## Appendix: PAW overlaps between geometries and the response of unfolding weights

### The overlap

Unfolding resolves an eigenstate $\psi'_n$ of an alloy supercell into eigenstates $\psi_m$ of the pure host, each with a definite primitive-cell wavevector. Primes mark alloy quantities. Both sets are orthonormal in the same cell with the same boundary conditions. With $O_{mn}=\langle\psi_m|\psi'_n\rangle$, the weights $W_{mn}=|O_{mn}|^2$ therefore sum to one over a complete set of host states.

In the projector augmented-wave (PAW) method $\psi=T\tilde\psi$, with

$$T=1+\sum_i|\chi_i\rangle\langle p_i|,\qquad \chi_i=\phi_i-\tilde\phi_i .$$

Here $i$ labels site and channel, $\phi_i$ and $\tilde\phi_i$ are all-electron and smooth partial waves, and the projectors $p_i$ are dual to the $\tilde\phi_i$. The alloy has its own $T'$, because these functions change with the species and move with the nuclei. Writing $P_{im}=\langle p_i|\tilde\psi_m\rangle$ and multiplying out $T^\dagger T'$ gives

$$O_{mn}=\langle\tilde\psi_m|\tilde\psi'_n\rangle+\sum_iP_{im}^*\langle\chi_i|\tilde\psi'_n\rangle+\sum_j\langle\tilde\psi_m|\chi'_j\rangle P'_{jn}+\sum_{ij}P_{im}^*\langle\chi_i|\chi'_j\rangle P'_{jn}. \tag{1}$$

In this order, the terms are the smooth overlap $O^{(1)}$, the smooth–augmentation overlaps $O^{(2)}$ and $O^{(3)}$, and the two-centre overlap $O^{(4)}$.

### The derivative coupling

Let a real parameter $\lambda$ turn the host into the alloy, and let $\partial$ denote $\partial/\partial\lambda$ at $\lambda=0$. We assume nondegenerate levels $e_n$, an invertible and differentiable $T$, and an untruncated basis. The smooth states obey $\tilde H\tilde\psi_n=e_nS\tilde\psi_n$, with $\tilde H=T^\dagger HT$ and $S=T^\dagger T$.

The product rule splits $d_{mn}=\langle\psi_m|\partial\psi_n\rangle$ into $\langle\tilde\psi_m|S|\partial\tilde\psi_n\rangle$ and a term in $\partial T$. Differentiating the eigenvalue equation and projecting on $\tilde\psi_m$ fixes the first part for $m\ne n$:

$$d_{mn}=A_{mn}+K_{mn},\qquad A_{mn}=\frac{\langle\tilde\psi_m|\partial\tilde H-e_n\,\partial S|\tilde\psi_n\rangle}{e_n-e_m},\qquad K_{mn}=\langle\tilde\psi_m|T^\dagger\partial T|\tilde\psi_n\rangle. \tag{2}$$

Since $\partial S=T^\dagger\partial T+(\partial T)^\dagger T$, the Hermitian part of $K$ is $\partial S/2$. Equation (2) also gives $A_{mn}+A_{nm}^*=-(\partial S)_{mn}$, so the Hermitian parts cancel and $d_{mn}=-d_{nm}^*$.

Inserting the definitions of $\tilde H$ and $S$ and using $H\psi_n=e_n\psi_n$ yields

$$A_{mn}=\frac{\langle\psi_m|\partial H|\psi_n\rangle}{e_n-e_m}-K_{mn}. \tag{3}$$

The choice of $T$ thus moves amplitude between $A$ and $K$ and leaves $d$ unchanged. To leading order, $O_{mn}=\lambda d_{mn}$ and $W_{mn}=\lambda^2|d_{mn}|^2$ for $m\neq n$.

### Model and question

A ring $-1\le x\le1$ with two attractive wells stands for a SiGe supercell. Its parameters are assumed, and all results are the model's. Lengths are in units of the site spacing $a$ and energies in units of $\hbar^2/(m_ea^2)$:

$$H=-\tfrac12\partial_x^2-g(1+\eta)\,\delta(x-u)-g\,\delta(x-1).$$

The "Si" host has $\eta=u=0$ and an assumed strength $g$ = 3. The "Ge" site differs by the contrast $\eta$ and the displacement $u$. For $g>2$ the host has the eigenstates

$$\psi_0=N_0\cosh\kappa_0(\tfrac12-|x|),\qquad \psi_1=N_1\sinh\kappa_1(\tfrac12-|x|),\qquad \psi_2=\sin\pi x .$$

The ground state $\psi_0$ has wavevector $0$, and the other two have wavevector $\pi$. The cusp conditions are $\kappa_0\tanh(\kappa_0/2)=\kappa_1\coth(\kappa_1/2)=g$, and the positive norms follow from $N_{0,1}^{-2}=\sinh\kappa_{0,1}/\kappa_{0,1}\pm1$. The energies are $e_0=-\kappa_0^2/2$ = −5.26, $e_1=-\kappa_1^2/2$ = −3.32 and $e_2=\pi^2/2$.

Each site carries one channel with $\tilde\phi=1$, a projector that takes the value of a function at the nucleus, and

$$\chi(y)=-g|y|\,(1-|y|/r_c)^2\quad\text{for }|y|<r_c,$$

with $\chi=0$ beyond. Here $y$ is measured from the nucleus, $2r_c+|u|<1$, and on the Ge site $\chi$ is multiplied by $1+\eta$. Because $\chi(0)=0$, the smooth state is $\tilde\psi=\psi-\sum_i\psi(R_i)\chi_i$, with $R_i$ the nuclear positions. The slope of $\chi$ jumps by $-2g$, so this subtraction removes the cusps.

**Question.** How does the unfolding of the ground state respond when (a) the Ge well is made deeper or shallower, (b) it is displaced, and (c) the augmentation radius $r_c$ is halved?

### Prediction by reasoning

**(a) Contrast, $\lambda=\eta$.** The perturbation $\partial H=-g\delta(x)$ is even, so it couples $\psi_0$ to $\psi_1$ and not to $\psi_2$. With $\partial T\,\tilde\psi_0=\psi_0(0)\chi$, equations (2) and (3) give

$$d_{10}=\frac{g\,\psi_1(0)\psi_0(0)}{e_1-e_0}>0,\qquad K_{10}=\psi_0(0)\int\psi_1\chi\,dx .$$

A deeper well admixes $\psi_1$ with positive sign, adding amplitude on the Ge site. A shallower well reverses the sign of $O_{10}$ and gives the same leading weight. The predicted slope is $d_{10}$ = 2.47.

**(b) Displacement, $\lambda=u$.** The perturbation is odd, so it couples $\psi_0$ to $\psi_2$ and not to $\psi_1$. Its matrix element is $-g\,\partial_x(\psi_2\psi_0)$ at $x=0$. The motion of the projector contributes nothing, because $\tilde\psi_0$ has zero slope there, and so $\partial T\,\tilde\psi_0=-\psi_0(0)\,\partial_x\chi$. After an integration by parts in $K$,

$$d_{20}=\frac{\pi g\,\psi_0(0)}{e_2-e_0}>0,\qquad K_{20}=\pi\psi_0(0)\int\cos(\pi x)\,\chi\,dx .$$

The admixture adds amplitude on the side to which the well moves, with slope $d_{20}$ = 1.09. In both (a) and (b) the sum rule gives $1-W_{00}\ge W_{m0}$, so the parent state loses weight for either sign of the change.

**(c) Radius.** By (3), neither coupling changes. Both $K_{m0}$ are negative, because $\chi\le0$ while $\psi_1$ and $\cos\pi x$ are positive for $|x|<1/2$. These two factors decrease with $|x|$. Replacing them by their values at $x=0$ and using $\int\chi\,dx=-gr_c^2/6$ gives, for both changes,

$$0<-\frac{K_{m0}}{d_{m0}}<\frac{(e_m-e_0)\,r_c^2}{6}. \tag{4}$$

The ratio of the middle member to the bound tends to one as $r_c\to0$. Hence $A$ alone overestimates the coupling. Halving $r_c$ reduces $|K|$, since $|\chi|$ shrinks throughout its range. The reduction factor is below four, since the narrower $\chi$ samples the two factors nearer their maxima.

### Calculation

The first table evaluates (2) for an assumed radius $r_c$ = 0.4 and for half of it.

| $\lambda$ | $m$ | $r_c$ | $A_{m0}$ | $K_{m0}$ | $A_{m0}+K_{m0}$ | $-K_{m0}/d_{m0}$ | Bound (4) |
|---|---|---|---|---|---|---|---|
| $\eta$ | 1 | 0.4 | 2.544 | -0.077 | 2.467 | 0.031 | 0.052 |
| $\eta$ | 1 | 0.2 | 2.492 | -0.025 | 2.467 | 0.010 | 0.013 |
| $u$ | 2 | 0.4 | 1.346 | -0.252 | 1.093 | 0.231 | 0.272 |
| $u$ | 2 | 0.2 | 1.165 | -0.071 | 1.093 | 0.065 | 0.068 |

The sums reproduce the predicted slopes at both radii. Halving $r_c$ divides $K_{10}$ by 3.09 and $K_{20}$ by 3.54.

The fraction $-K_{m0}/d_{m0}$ by which $A$ alone overestimates the coupling grows almost as $r_c^2$ at small radii and falls further below the bound (4) as the radius increases. The plot shows this fraction and its bound for both changes on logarithmic axes, at fixed $g$ = 3. The fraction is larger for the displacement at every radius shown, mainly because the gap $e_2-e_0$ = 10.2 exceeds $e_1-e_0$ = 1.94.

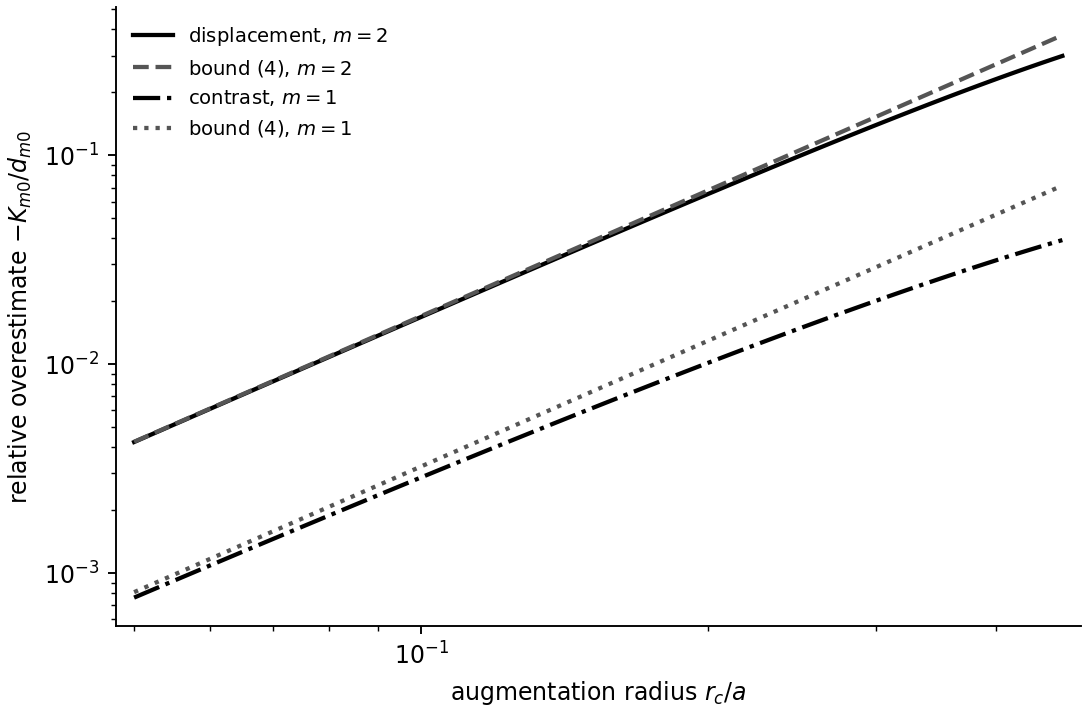

For finite changes, the cusp conditions give the alloy ground state, taken positive and normalised:

$$\psi'_0\propto D(g)\cosh\kappa(1-|x-u|)+\cosh\kappa u\,\cosh\kappa x,\qquad D(g)=\frac{\kappa\sinh\kappa}{g}-\cosh\kappa .$$

Here $\kappa$ is the largest root of $D(g)\,D(g+g\eta)=\cosh^2\kappa u$. The second table evaluates (1) for assumed changes, applied one at a time. Its last column is $\delta_{m0}+\lambda d_{m0}$, with $d_{00}=0$ for real normalised states. For $m=2$ the terms $O^{(2)}$ and $O^{(4)}$ vanish, because $\psi_2$ has nodes on both host sites.

| Change | $m$ | $r_c$ | $O^{(1)}$ | $O^{(2)}$ | $O^{(3)}$ | $O^{(4)}$ | $O_{m0}$ | First order |
|---|---|---|---|---|---|---|---|---|
| $\eta$ = +0.02 | 1 | 0.4 | 0.0724 | -0.0112 | -0.0135 | 0.0025 | 0.0502 | 0.0493 |
| $\eta$ = −0.02 | 1 | 0.4 | -0.0693 | 0.0108 | 0.0127 | -0.0023 | -0.0482 | -0.0493 |
| $u$ = 0.05 | 2 | 0.4 | 0.0670 | 0 | -0.0126 | 0 | 0.0544 | 0.0547 |
| $u$ = 0.05 | 2 | 0.2 | 0.0580 | 0 | -0.0036 | 0 | 0.0544 | 0.0547 |
| $u$ = 0.05 | 0 | 0.4 | 1.3204 | -0.1770 | -0.1772 | 0.0295 | 0.9957 | 1 |

The off-diagonal overlaps have the predicted signs, and their largest deviation from first order is 2.4%. The deeper and shallower wells transfer 0.252% and 0.232% of the weight to $\psi_1$. The displacement transfers 0.296% to $\psi_2$ at either radius. The smooth term alone overestimates this last weight by a factor of 1.52 at the larger radius and 1.14 at the smaller.

For the parent state the smooth term exceeds one, whereas the full overlap gives a loss $1-W_{00}$ of 0.854%. By the Cauchy–Schwarz inequality, $\int\chi(x)\chi(x-u)\,dx<\int\chi^2dx$ for $u\ne0$. Evaluating $O^{(4)}$ with coincident centres therefore raises $O_{00}$ and lowers the computed loss to 0.611%.